C–H ACTIVATION ON OXIDE SITES THAT MUST FIRST BE FORMED: VOLCANO AND OPTIMUM

QUESTION

Methane reacts on the oxygen sites of a family of rutile (110) model surfaces. Each candidate site is either inactive (I) or active (A). An active site takes a hydrogen atom from methane, and the methyl group leaves without bonding to the surface (radical-like abstraction). The surfaces differ in the free energy G_f needed to turn I into A.

(a) Find the fraction θ of candidate sites that are active. [4]
(b) Express the abstraction barrier through G_f. [5]
(c) Find the turnover rate r per candidate site as a function of K = exp(−G_f/k_BT). [4]
(d) Show for which values of the barrier sensitivity s the rate has a maximum, and find the active fraction there. [8]
(e) Find the two legs of the volcano and the height of its summit. [5]
(f) Evaluate the optimum for a model surface with the surface cell of rutile TiO₂, and compare it with two other members of the family. [6]

PREMISES AND CONVENTIONS

1. All surfaces are compared at one temperature T and one gas composition. G_f is the free energy of the step I → A under these conditions, including the chemical potential of any oxygen taken from the gas. A positive G_f means that the active form is the less stable one.

2. Candidate sites do not interact. The step I ⇌ A stays in equilibrium while methane reacts. Abstraction determines the rate, its reverse is neglected, and its products are removed so fast that sites are found in the states I and A alone.

3. The hydrogen affinity E_H is the energy change of

½ H₂O(gas) + A → A–H + ¼ O₂(gas).

A more negative E_H means stronger binding of hydrogen.

4. The transition-state energy E_TS is measured from a bare active site plus methane in the gas. It obeys the linear relation

E_TS = α E_H + β,

with α > 0 and β the same for the whole family.

5. Across the family the hydrogen affinity is linear in the formation free energy:

E_H = E₀ − λ G_f.

E₀ is the affinity of the member with G_f = 0. For λ > 0, sites that are harder to form bind hydrogen more strongly.

6. Transition-state theory holds with unit transmission coefficient, and methane is an ideal gas of pressure p. The free-energy barrier at the standard pressure p° is E_TS + δ. The term δ collects the thermal and entropic contributions and is the same for the whole family.

7. For the mathematical discussion G_f runs over all real values, and the relations above are used throughout.

SOLUTION

(a) Active fraction

Let θ_I and θ be the fractions of inactive and active sites. Equilibrium between two states of non-interacting sites gives

θ/θ_I = K, K = exp(−G_f/k_BT).

No other states are occupied, so

θ_I + θ = 1.

Inserting θ_I = θ/K gives θ(1 + 1/K) = 1, hence

θ = K/(1 + K).

As G_f runs from +∞ to −∞, K runs from 0 to ∞, and θ rises strictly from 0 towards 1 without reaching either value.

(b) Barrier

Inserting premise 5 into premise 4 gives

E_TS = α(E₀ − λG_f) + β = (αE₀ + β) − αλ G_f.

Define the barrier sensitivity

s = αλ

and the free-energy barrier of the member with G_f = 0,

B₀ = αE₀ + β + δ.

The free-energy barrier of any member is then

B = E_TS + δ = B₀ − s G_f.

Thus s is the amount by which the barrier falls per unit increase of G_f. It combines two slopes: α says how the transition state follows the hydrogen affinity, and λ says how the affinity follows the cost of the site.

(c) Turnover rate

The abstraction rate on one active site is

k_CH = (k_BT/h)(p/p°) exp(−B/k_BT).

Inserting B from part (b) separates a factor common to the family:

k_CH = C exp(sG_f/k_BT), C = (k_BT/h)(p/p°) exp(−B₀/k_BT).

From the definition of K, exp(G_f/k_BT) = 1/K. Therefore

k_CH = C K^(−s).

A candidate site contributes only while it is active, so r is the product of the active fraction and this rate:

r = θ k_CH = C · K/(1 + K) · K^(−s).

This gives

r = C f(K), f(K) = K^(1−s)/(1 + K).

C does not depend on G_f, so the whole trend across the family is contained in f.

(d) Existence and position of the maximum

f is positive, so f and ln f rise and fall together. Take

ln f = (1 − s) ln K − ln(1 + K).

Differentiate with respect to ln K, using d/d(ln K) = K d/dK:

d(ln f)/d(ln K) = (1 − s) − K/(1 + K) = (1 − s) − θ.

The sign of the slope is therefore fixed by comparing θ with 1 − s. By part (a), θ takes every value between 0 and 1 once, and neither 0 nor 1. Three cases follow.

Case s ≤ 0. Here 1 − s ≥ 1 > θ. The slope is positive for every K, so r rises steadily as sites become easier to form. There is no maximum. At s = 0, f approaches 1 as K → ∞ but does not attain it.

Case s ≥ 1. Here 1 − s ≤ 0 < θ. The slope is negative for every K, so r rises steadily as sites become harder to form. Again there is no maximum. At s = 1, f approaches 1 as K → 0 but does not attain it.

Case 0 < s < 1. Now 1 − s lies between 0 and 1, so the slope vanishes at exactly one K. Below this K we have θ < 1 − s and f rises; above it θ > 1 − s and f falls. The stationary point is therefore the global maximum, and

θ_opt = 1 − s.

A maximum thus exists if and only if 0 < s < 1. Since s = αλ and α > 0, the condition on the family is 0 < λ < 1/α.

Solving K/(1 + K) = 1 − s for K:

K = (1 − s)(1 + K)
sK = 1 − s
K_opt = (1 − s)/s.

With G_f = −k_BT ln K,

G_opt = k_BT ln[s/(1 − s)].

For s > ½ the best site costs free energy to form; for s < ½ its formation releases free energy; for s = ½ the optimum is at G_f = 0.

Check by the second derivative. With x = G_f/k_BT, so that K = e^(−x),

ln f = s x − ln(1 + eˣ)
d(ln f)/dx = s − eˣ/(1 + eˣ)
d²(ln f)/dx² = −eˣ/(1 + eˣ)² = −θ(1 − θ) < 0.

The curve of ln r against G_f is strictly concave, which confirms a single maximum. Its curvature there, in the variable x, is −s(1 − s).

(e) Legs and summit for 0 < s < 1

Hard-to-form sites, K → 0. The denominator 1 + K tends to 1, so f/K^(1−s) → 1. On this leg

ln f → (1 − s) ln K = −(1 − s) G_f/k_BT.

Raising G_f by a small amount ΔG costs a full ΔG in the population of active sites and returns sΔG through the lower barrier. The net loss is (1 − s)ΔG.

Easy-to-form sites, K → ∞. The denominator tends to K, so f/K^(−s) → 1. On this leg

ln f → −s ln K = s G_f/k_BT.

Almost all sites are already active. Raising G_f then lowers the barrier at little cost in population, and the rate grows.

The two legs K^(1−s) and K^(−s) meet at K = 1, that is at G_f = 0, where both equal 1.

The summit of the full curve follows by inserting K_opt, for which 1 + K_opt = 1/s:

f_max = [(1 − s)/s]^(1−s) · s = (1 − s)^(1−s) · s^s.

Both factors are powers of numbers below 1 with positive exponents, so f_max < 1. Moreover f(1) = ½, and the maximum cannot be smaller than this value. Hence

½ ≤ f_max < 1.

The rounded summit lies below the crossing of the legs by at most a factor of two.

A comparison of two members at equal distances from G_f = 0 will serve as a check in part (f). For x > 0,

f(G_f = +xk_BT) = e^(sx)/(1 + eˣ)
f(G_f = −xk_BT) = e^(−sx)/(1 + e^(−x)) = e^((1−s)x)/(1 + eˣ).

Their ratio is

f(+)/f(−) = e^((2s−1)x).

For s > ½ the member with the costlier sites is the faster of the two.

(f) Numerical illustration: methane on a rutile (110) model surface

Conditions: T = 700 K and p/p° = 0.5.

Assumed parameters of the model family:
α = 0.75
β = 1.09 eV
λ = 0.8
E₀ = −0.2 eV
δ = 0.9 eV

The surface cell is taken from rutile TiO₂, with a = 4.59308 Å and c = 2.95889 Å (compiled values at 295 K, listed by Burdett 1987). The kinetic parameters are assumed, so the rates below belong to the model and not to TiO₂.

Step 1, sensitivity.
s = αλ = 0.600.
This lies between 0 and 1, so a maximum exists.

Step 2, optimum.
θ_opt = 1 − s = 0.400
K_opt = (1 − s)/s = 0.667
k_BT = 0.0603 eV
G_opt = k_BT ln[s/(1 − s)] = 0.0245 eV

The optimum has a positive formation free energy, as required for s > ½.

Step 3, barrier at the optimum.
E_H = E₀ − λG_opt = −0.220 eV
E_TS = αE_H + β = 0.925 eV
B = E_TS + δ = 1.83 eV

Step 4, turnover rate at the optimum.
k_CH = (k_BT/h)(p/p°) exp(−B/k_BT) = 0.526 s⁻¹
r_max = θ_opt k_CH = 0.210 s⁻¹ per candidate site

The closed form C(1 − s)^(1−s)s^s, with f_max = 0.510, gives 0.210 s⁻¹, in agreement.

Step 5, rate per area. The (110) plane of the primitive tetragonal lattice contains the perpendicular lattice vectors [1−10], of length √2 a, and [001], of length c. The cell area is

S = √2 a c = 0.192 nm².

With one candidate site per cell, an assumption of the model, the site density is 1/S = 5.20 nm⁻². The greatest abstraction rate per area is

r_max/S = 1.10 nm⁻² s⁻¹.

Step 6, comparison. Two other members, L and H, have the assumed formation free energies −0.3 eV and 0.3 eV. The same formulas give:

Member L (easy to form)
E_TS = 1.12 eV
θ = 0.993
r = 0.0207 s⁻¹
r/r_max = 0.0985

Member H (hard to form)
E_TS = 0.760 eV
θ = 0.00687
r = 0.0560 s⁻¹
r/r_max = 0.266

Member L has the larger active fraction but the higher barrier. Member H has the lower barrier but few active sites. Both are slower than the optimum, and H is faster than L. Their rate ratio is r_H/r_L = 2.70, equal to e^((2s−1)x) with x = 4.97, as derived in part (e).

The turnover rate r per candidate site is plotted on a logarithmic scale against G_f at T = 700 K and p/p° = 0.5, with the assumed parameters of the family held fixed and the two legs of part (e) drawn up to their crossing at G_f = 0. The full curve follows the legs far from the crossing and rounds off below it, with its maximum at G_f = 0.0245 eV. Member L lies on the steeper leg and therefore below member H, although both are equally far from G_f = 0.

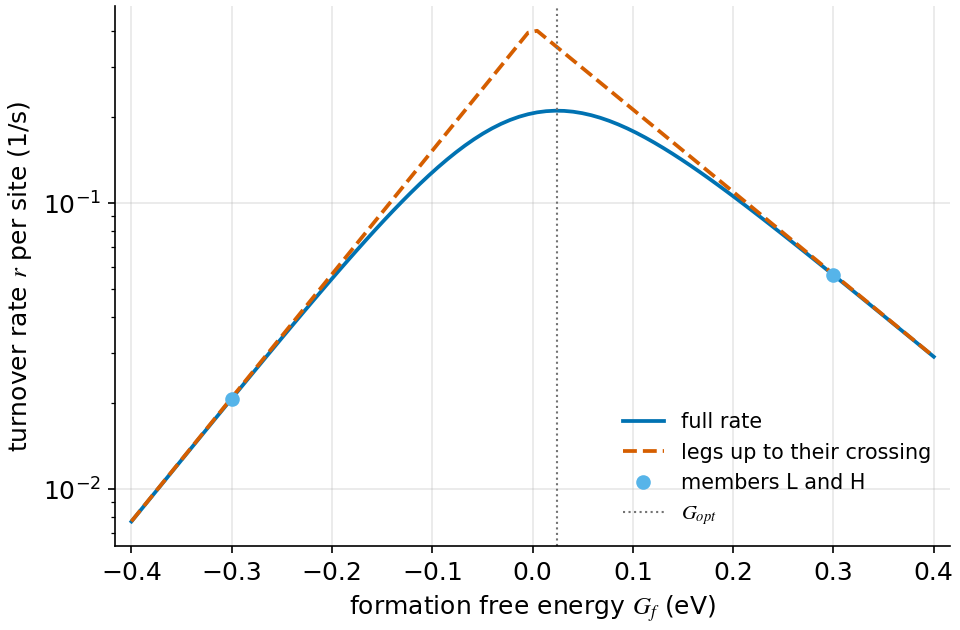

RESULT

For 0 < s < 1 the rate r = C K^(1−s)/(1 + K) has its single maximum at the active fraction 1 − s. In the model family this means that a fraction 0.400 of the candidate sites is active at the optimum, where G_f = 0.0245 eV and r = 0.210 s⁻¹ per site.